**When acid condenses in a nickel pit: limits and scaling of the binary Kelvin condition**

Cover the text after each "Predict" until you have an answer.

**1. The condition**

Water (w) and hydrogen bromide (a) form a liquid in a pit, modelled as an inert, rigid cylinder of radius r. Let x be the mole fraction of acid, counting ionised and un-ionised HBr together.

Premises:
- The gas is ideal, and a carrier gas fixes its total pressure P.
- The liquid wets the wall at zero contact angle, and its meniscus is a hemisphere of radius r.
- The liquid remains intact under tension and is stable against demixing.
- The partial molar volumes vᵢ are positive and independent of pressure.
- The surface tension γ is independent of curvature, and wall forces beyond wetting are left out.

Let pᵢ,flat(x) be the partial pressure of i over flat liquid at the same x, T and P.

Predict: is the liquid pressure in the pit above or below P?

Below. The meniscus is concave towards the gas, so the liquid is at P − 2γ/r. This lowers each chemical potential in the liquid by 2γvᵢ/r. The gas must match:

RT ln[pᵢ/pᵢ,flat(x)] = −2γvᵢ/r, for i = w and i = a.

Weight by mole fraction and add, with vm = (1 − x)v_w + x v_a:

(1 − x) ln[p_w/p_w,flat] + x ln[p_a/p_a,flat] = −2γvm/(rRT).

Predict: does the sum alone guarantee equilibrium?

No. Setting p_a = p_a,flat and lowering p_w enough satisfies the sum but breaks the acid's own equation. Both separate equations are needed; for a given gas they fix x and r together.

**2. Why a flat wall stays dry**

Take this same gas and try to form bulk flat liquid of any composition y. Its molar Gibbs energy g(y) is convex, so it lies on or above its tangent at x: g(y) ≥ Σ yᵢμᵢ(x, P). The gas has μᵢ = μᵢ(x, P) − 2γvᵢ/r. Forming one mole therefore costs at least (2γ/r) Σ yᵢvᵢ, with vᵢ taken at x. This is positive, so no bulk flat film forms, although the pit holds liquid in equilibrium.

**3. Dimensional analysis**

For each component the quantities γ, r, vᵢ and RT involve three dimensions: energy, length and amount. One group remains:

Kᵢ = λᵢ/r, where λᵢ = 2γvᵢ/(RT).

Thus pᵢ/pᵢ,flat = exp(−Kᵢ). Define the deficit Dᵢ = 1 − exp(−Kᵢ).

Predict: how does Dᵢ behave at each end?

- Small Kᵢ (wide pit, high T, small γ or small vᵢ): Dᵢ = Kᵢ − Kᵢ²/2 + O(Kᵢ³).
- Large Kᵢ (narrow pit, low T, large γ or large vᵢ): Dᵢ = 1 − exp(−Kᵢ), so the correction to 1 is exponentially small.

The leading forms Kᵢ and 1 meet at Kᵢ = 1. Each parameter is varied here with the others held fixed and the premises retained.

**4. Composition and dryness**

Hold γ and vᵢ constant as x varies, and let ρ = v_a/v_w. The length in the summed condition is λ = 2γvm/(RT):

- x → 0: λ = λ_w[1 + (ρ − 1)x].
- x → 1: λ = λ_a[1 − (1 − 1/ρ)(1 − x)].

Water and acid contribute equally to vm at x* = 1/(1 + ρ).

Now fix x and let s = p_w/p_w,flat. Then r = λ_w/ln(1/s), while the acid must follow p_a/p_a,flat = s^ρ.

Predict: what happens to r as s → 1?

It diverges. With s = 1 − δ, r = λ_w[1/δ − 1/2 + O(δ)]. In the dry limit r shrinks logarithmically: multiplying s by a fixed factor f changes r by the leading fraction ln f/ln(1/s). The crossover r = λ_w lies at s = 1/e.

**5. Numbers for the pit**

Take T = 298 K, r = 5 nm and x = 0.1. The model assumes γ = 0.07 N/m, v_w = 18 cm³/mol, v_a = 25 cm³/mol, p_w,flat = 2000 Pa and p_a,flat = 0.1 Pa.

The lengths are λ_w = 1.02 nm, λ_a = 1.41 nm and λ = 1.06 nm. Equilibrium requires p_w = 1630 Pa and p_a = 0.0754 Pa. The liquid pressure lies 28 MPa below P.

Predict: does the linear law over- or underestimate the water deficit?

It overestimates it, by 10.5 %, because the next term is negative.

How does the linear law for the water deficit fail as the pit narrows? The plot shows D_w against r, with T = 298 K, γ = 0.07 N/m and v_w = 18 cm³/mol held fixed, together with its leading forms K_w and 1. The full curve follows K_w in wide pits, bends below it as r approaches λ_w, and levels off at 1 in narrower pits, while the linear law keeps rising.

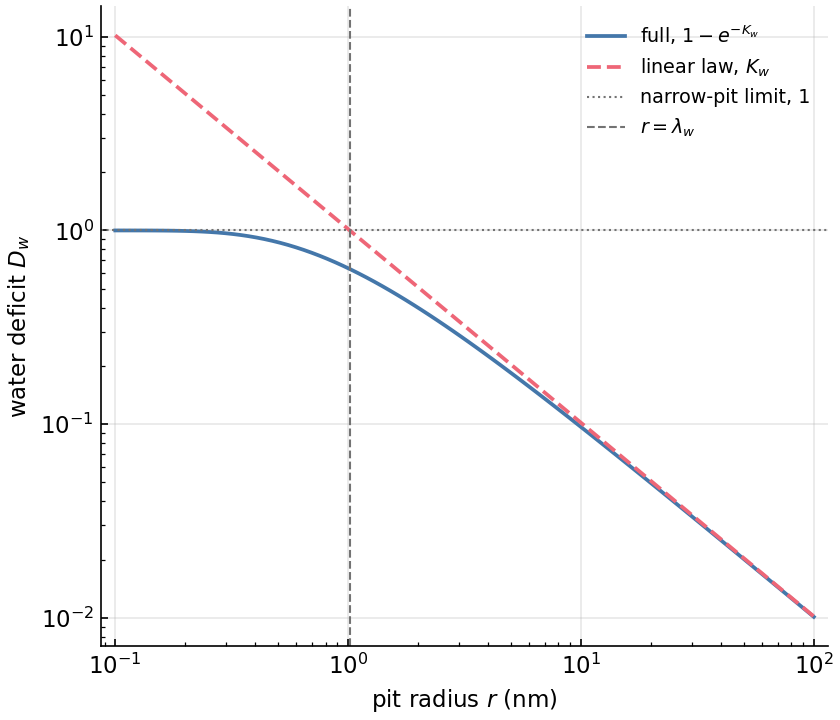

Crossovers for water (K_w = 1), varying one parameter at a time:
- r = 1.02 nm
- T = 60.6 K
- γ = 0.344 N/m
- v_w = 88.5 cm³/mol

The composition crossover is x* = 0.419.

Pressure ratios at the same x:
- r = 2 nm: water 0.601, acid 0.493
- r = 20 nm: water 0.950, acid 0.932
- r = 100 nm: water 0.990, acid 0.986

The acid ratio is the lower one in each row because v_a > v_w in this model.